# Response of a charge-controlled BF₂⁺ implant

A source/drain extension is doped with boron by BF₂⁺ ions. The implanter stops when a Faraday cup has collected a preset charge. The question is how the boron dose responds when one condition changes and the preset charge does not.

## Baseline and counting rule

**Conventions.** The elementary charge $e$ is positive. An ion has charge $qe$ and carries $n$ boron atoms, so BF₂⁺ has $q=1$ and $n=1$. The dose $D$ is the number of boron atoms striking unit area of the wafer. Fluence means particles per unit area.

**Premises.** A parallel beam meets the wafer at normal incidence. The wafer and the cup's circular aperture lie in one plane on a platen that moves through the fixed beam. The scan gives every point of the wafer and of the aperture the same fluence of each kind of particle, and it completes a whole number of passes when the preset charge is reached. Every particle that passes the aperture ends in the cup.

Let $\Phi_i$ be the fluence of particles of kind $i$, with charge number $q_i$ (zero for a neutral) and $n_i$ boron atoms. Let each such particle cause, on average, $g_i$ electrons to escape from the cup. An escaping electron removes charge $-e$, which the meter registers as $+e$. For an aperture of area $A$, therefore,

$$
D=\sum_i n_i\Phi_i ,\qquad Q=eA\sum_i (q_i+g_i)\,\Phi_i .
$$

With one kind of ion and no escaping electrons, eliminating $\Phi$ gives

$$
D=\frac{nQ}{qeA}.
$$

The recipe applies this formula to BF₂⁺ with the nominal aperture area $A_0=\pi r_0^2$. For a desired dose $D_0$ it presets $Q_0=eA_0D_0$. Dividing the two sums and setting $Q=Q_0$ gives the response to any change that respects the premises:

$$
\frac{D}{D_0}=\frac{A_0}{A}\;\frac{\sum_i n_i\Phi_i}{\sum_i (q_i+g_i)\Phi_i}.
$$

The model implant has $D_0$ = 10¹⁵ cm⁻² and $r_0$ = 5 mm, so $Q_0$ = 1.26 × 10⁻⁴ C. The current through the aperture, averaged over the scan, is 2 × 10⁻⁶ A, and the exposure takes 62.9 s. In each case below, all conditions that are not named keep their baseline values.

## Change 1: a weaker beam

*The beam current falls to 0.8 of its baseline value.*

**Reasoning.** Fewer ions arrive per second, but each still brings one charge and one boron atom. The meter waits for the same number of charges. The dose should not change, while the exposure should lengthen.

**Calculation.** A common factor in all $\Phi_i$ cancels from the response formula, so $D/D_0=1$. The exposure time is $Q_0$ divided by the mean aperture current. It rises from 62.9 s to 78.6 s.

## Change 2: another boron ion

*The beam is changed to B⁺, or to B²⁺, and the preset charge is left at $Q_0$.*

**Reasoning.** B⁺ brings one boron atom per elementary charge, as BF₂⁺ does. The boron dose should stay the same, although the fluorine disappears. B²⁺ supplies two charges with each boron atom, so the meter reaches its preset value after half as many ions.

**Calculation.** With a single kind of ion, $D/D_0=n/q$. This is 1 for B⁺ and 1/2 for B²⁺. The B²⁺ dose is 5.00 × 10¹⁴ cm⁻². The fluorine dose is $2D_0$ for BF₂⁺ and zero for either atomic ion. To recover $D_0$ with B²⁺, the preset charge must be doubled.

## Change 3: gas in the beam path

*The baseline path is free of gas. Now gas at 2.5 × 10⁻³ Pa and 300 K fills the final 1.5 m before the platen.*

**Reasoning.** Some BF₂⁺ ions capture an electron from a gas molecule. The resulting neutral still carries its boron atom to the wafer but adds no charge in the cup. The controller misses this boron and prolongs the implant, so the dose should rise. If a fraction $f$ of the ions is neutralised, the dose is multiplied by $1/(1-f)$, which exceeds $1+f$. The relative excess is thus larger than the neutral fraction itself.

**Calculation.** Treat the gas as ideal, with number density $N=p/(k_BT)$, and let the capture cross-section have the assumed value $\sigma$ = 10⁻¹⁵ cm². Neutrals keep their direction and are not ionised again, and the slow ions left in the gas do not enter the cup. The ion flux $J$ then obeys

$$
\frac{dJ}{dx}=-N\sigma J ,\qquad \frac{J(L)}{J(0)}=e^{-s},\qquad s=\frac{p\sigma L}{k_BT}.
$$

Ions and neutrals together still carry one boron atom each, while the fraction $e^{-s}$ carries charge. Hence

$$
\frac{D}{D_0}=e^{s}.
$$

Here $s$ = 0.0905, and the dose is too high by 9.48 %. At twice the pressure the excess is 19.9 %. It more than doubles because $e^{2s}-1=(e^s-1)(e^s+1)$ and the last factor exceeds 2.

## Change 4: a lower electron barrier

*The baseline suppressor returns every secondary electron to the cup. Now its barrier is only 10 eV high.*

**Reasoning.** Electrons that clear the barrier leave positive charge behind. The meter counts this as if more ions had arrived and stops the implant early. The dose should fall. If each ion releases $\gamma$ electrons towards the aperture, at most $\gamma$ can escape, so $D/D_0$ must lie between $1/(1+\gamma)$ and 1.

**Calculation.** Assume a yield $\gamma$ = 2. Let $E$ be the kinetic energy of an electron's motion along the cup axis, distributed as $e^{-E/w}/w$ with the assumed mean $w$ = 4 eV. An electron escapes if $E$ exceeds the barrier energy $U$. The number escaping per ion is

$$
g=\gamma\int_U^\infty \frac{e^{-E/w}}{w}\,dE=\gamma e^{-U/w},
$$

and the response formula gives

$$
\frac{D}{D_0}=\frac{1}{1+g}.
$$

With $g$ = 0.164, the dose is too low by 14.1 %.

## Change 5: a narrowed aperture

*A deposit of thickness $d$ = 0.1 mm builds up evenly around the inside of the aperture rim. The recipe still uses $A_0$.*

**Reasoning.** Ions that strike the deposit do not reach the cup. The wafer continues to receive the full beam, but the meter collects charge from a smaller area. The implant therefore runs too long and the dose should rise. Area varies as the square of the radius, so for a thin deposit the relative rise should be about twice $d/r_0$.

**Calculation.** The open area is $A=\pi(r_0-d)^2$, which gives

$$
\frac{D}{D_0}=\frac{1}{(1-d/r_0)^2}=1+\frac{2d}{r_0}+\frac{3d^2}{r_0^2}+\cdots .
$$

The first-order estimate is a rise of 4 %. The full expression gives 4.12 %.

## When two errors meet

*The gas of change 3 and the lowered barrier of change 4 are now present together.*

**Reasoning.** Gas raises the dose and electron loss lowers it, so the two errors oppose each other. Their separate factors cannot simply be multiplied, however. A neutral that strikes the cup also releases electrons, so it is no longer invisible to the meter.

**Calculation.** Assume that neutrals have the same electron yield and energy distribution as ions. Per incident particle, the mean registered charge in units of $e$ is

$$
e^{-s}(1+g)+(1-e^{-s})g=e^{-s}+g .
$$

Therefore

$$
\frac{D}{D_0}=\frac{1}{e^{-s}+g}.
$$

For the conditions above this ratio is 0.928, whereas the product of the separate factors would be 0.940. The product is too large because it replaces $g$ in the denominator by $ge^{-s}$.

The errors cancel when $e^{-s}=1-g$, which has a solution with positive $s$ for $0<g<1$. The corresponding pressure is

$$
p_*=-\frac{k_BT}{\sigma L}\ln(1-g),
$$

or 0.00495 Pa in this model. At that pressure the charge reading gives the desired dose although both faults remain. Agreement between the desired and the delivered dose at one pressure therefore does not show that either fault is absent.

The cancellation of the two errors appears when $D/D_0$ is plotted against the gas pressure, with $g$ = 0.164, $\sigma$ = 10⁻¹⁵ cm², $L$ = 1.5 m and $T$ = 300 K held fixed. The dose with both faults starts too low, rises with pressure and passes through the desired value only at $p_*$. The product of the separate factors agrees with it at zero pressure, then rises faster and reaches the desired value at too low a pressure.

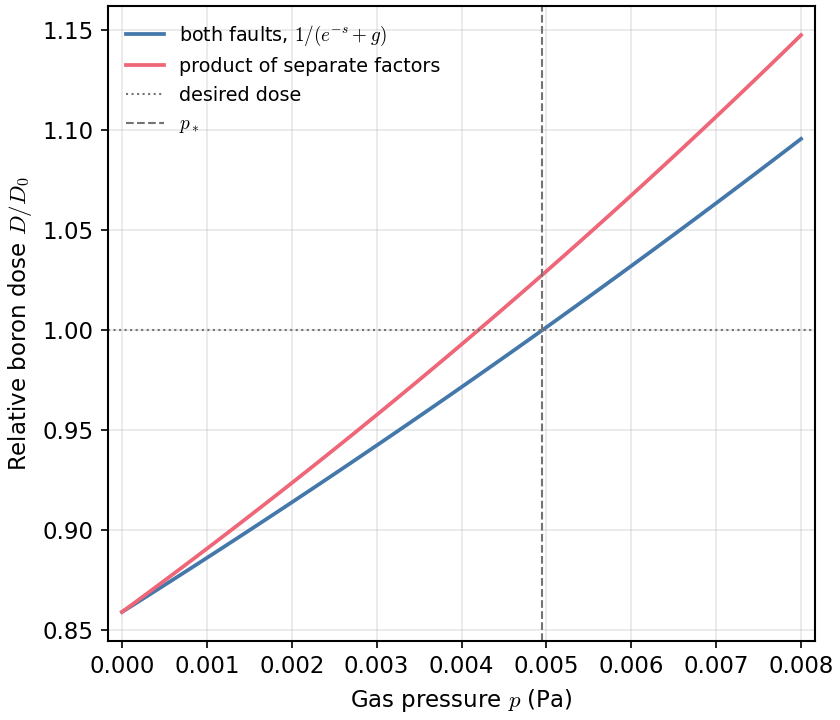

## Comparison and correction

While a changed condition persists, the dose is proportional to the collected charge. The preset charge $Q_1$ that restores $D_0$ follows from

$$
\frac{Q_1}{Q_0}=\left(\frac{D}{D_0}\right)^{-1},
$$

where $D$ is the dose obtained with $Q_0$.

| Changed condition | $D/D_0$ | Dose (cm⁻²) | $Q_1/Q_0$ |
|---|---:|---:|---:|
| Weaker beam | 1 | 10¹⁵ | 1 |
| B⁺ instead of BF₂⁺ | 1 | 10¹⁵ | 1 |
| B²⁺ instead of BF₂⁺ | 1/2 | 5.00 × 10¹⁴ | 2 |
| Gas in the path | 1.09 | 1.09 × 10¹⁵ | 0.913 |
| Lower electron barrier | 0.859 | 8.59 × 10¹⁴ | 1.16 |
| Narrowed aperture | 1.04 | 1.04 × 10¹⁵ | 0.960 |
| Gas and lower barrier | 0.928 | 9.28 × 10¹⁴ | 1.08 |

The sign of each response follows from the registered charge per boron atom striking the wafer, referred to the nominal aperture area. If a change lowers this charge, the fixed preset gives too much boron. If a change raises it, the preset gives too little. A change in beam current alters neither the charge per atom nor the area, and so it affects the exposure time but not the dose.